# Sheet resistance and contact radius from two supply-grid drops

## Problem

Solder bumps of radius 40 µm on a square array of pitch $a$ = 150 µm feed a supply grid with a uniform load $J$ = 1 A/mm². Two drops below the bump potential are given, both made for this exercise:

- $V_c$ = 168 µV at the centre of a square of four bumps, the corner of each bump's cell;
- $V_e$ = 106 µV midway between neighbouring bumps.

Each has an independent error of standard deviation $\sigma$ = 2 µV; $a$ and $J$ are taken as error-free. Find the sheet resistance $R_s$ and the electrical contact radius $r_0$, with their uncertainties.

## Forward model

Treat the grid as an infinite isotropic sheet and the contacts as equipotential discs with $\rho=r_0/a<1/2$. Outside the discs, Ohm's law and current conservation give $\nabla^2u=-JR_s$ for the drop $u$, with $u=0$ on the rims.

With the origin at a bump, define

$$g=\ln\left|\frac{\theta_1(\pi(x+iy)/a)}{\pi\theta_1'(0)}\right|-\frac{\pi y^2}{a^2},$$

where $\theta_1$ is Jacobi's theta function with nome $e^{-\pi}$. This function has the array's periodicity and obeys $\nabla^2g=-2\pi/a^2$ between lattice points. At distance $r<a$ from the origin,

$$g=\ln\frac ra-\frac{\pi r^2}{2a^2}+h,$$

where $h$ is harmonic and vanishes at the origin, so it averages to zero on the rim. Therefore

$$u=K\left[g-\ln\rho+\frac{\pi\rho^2}{2}\right],\qquad K=\frac{JR_sa^2}{2\pi},$$

solves the equation and meets the rim condition on average.

The theta constants for this nome give $g=\ln C$ at the corner and $g=\ln C-b$ at the midpoint, with $b=(\ln2)/4$ and $C=2\sqrt{2\pi}/\Gamma(1/4)^2$ = 0.381. Hence

$$V_c=KF(\rho),\qquad F(\rho)=\ln\frac C\rho+\frac{\pi\rho^2}{2},\qquad \Delta=V_c-V_e=bK.$$

## Inversion

The difference $\Delta$ fixes the sheet resistance, and the ratio $V_c/\Delta$ fixes the radius:

$$R_s=\frac{2\pi\Delta}{bJa^2},\qquad F(\rho)=\frac{bV_c}{\Delta}.$$

Since $F'=-(1-\pi\rho^2)/\rho$ is negative for $\rho<1/2$, the root is unique. The data give $F$ = 0.470 and $\rho$ = 0.267, so $R_s$ = 0.100 Ω per square and $r_0$ = 40.0 µm.

## Error propagation

Differentiating both relations gives, to first order,

$$\frac{\delta R_s}{R_s}=\frac{\delta V_c-\delta V_e}{\Delta},\qquad \frac{\delta r_0}{r_0}=\frac{b\,(V_e\,\delta V_c-V_c\,\delta V_e)}{(1-\pi\rho^2)\Delta^2}.$$

Independent errors add in quadrature:

$$\frac{\sigma_R}{R_s}=\frac{\sqrt2\,\sigma}{\Delta},\qquad \frac{\sigma_r}{r_0}=\frac{b\,\sigma\sqrt{V_c^2+V_e^2}}{(1-\pi\rho^2)\Delta^2}.$$

Thus $\sigma_R$ = 0.005 Ω per square and $\sigma_r$ = 0.9 µm. The contact radius agrees with the bump radius within one standard deviation.

Averaging the product of the two relative errors and normalising gives the correlation coefficient $(V_c+V_e)/\sqrt{2(V_c^2+V_e^2)}$ = 0.975. It is positive because a larger contact offsets the extra drop of a more resistive sheet.

## Model error

Our $u$ differs from the solution with equipotential rims by a periodic harmonic function equal to $Kh$ on the rims. At the inferred radius, the largest rim value of $|h|$ is $\varepsilon$ = 0.0040. By the maximum principle, each predicted drop is off by at most $K\varepsilon$ = 1.4 µV. Inserting this with opposite signs for $\delta V_c$ and $\delta V_e$ bounds the first-order shifts at 0.005 Ω per square and 0.9 µm.

For $\rho\to0$ the corner drop reduces to the small-pad form

$$V_c=\frac{JR_sa^2}{2\pi}\ln\frac{Ca}{r_0}.$$

Inverting with this form leaves $R_s$ unchanged but multiplies the radius by $e^{-\pi\rho^2/2}$, giving 35.8 µm. The shortfall exceeds $4\sigma_r$, so dropping the quadratic term would make these bumps appear partly contacted.

The full corner drop $KF(\rho)$ is compared with its small-pad form as the contact radius varies, at fixed $R_s$ = 0.100 Ω per square, $a$ = 150 µm and $J$ = 1 A/mm². The small-pad curve lies lower by $K\pi\rho^2/2$, a gap that widens with the radius. It therefore meets the given $V_c$ = 168 µV at 35.8 µm, while the full curve does so at 40.0 µm.

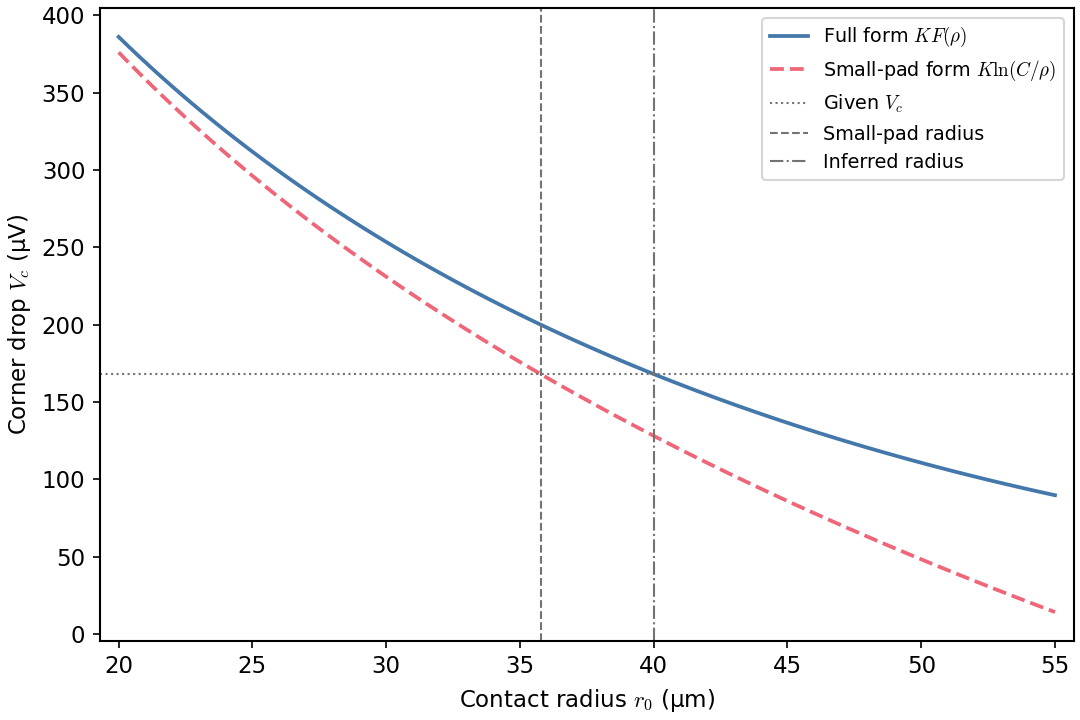

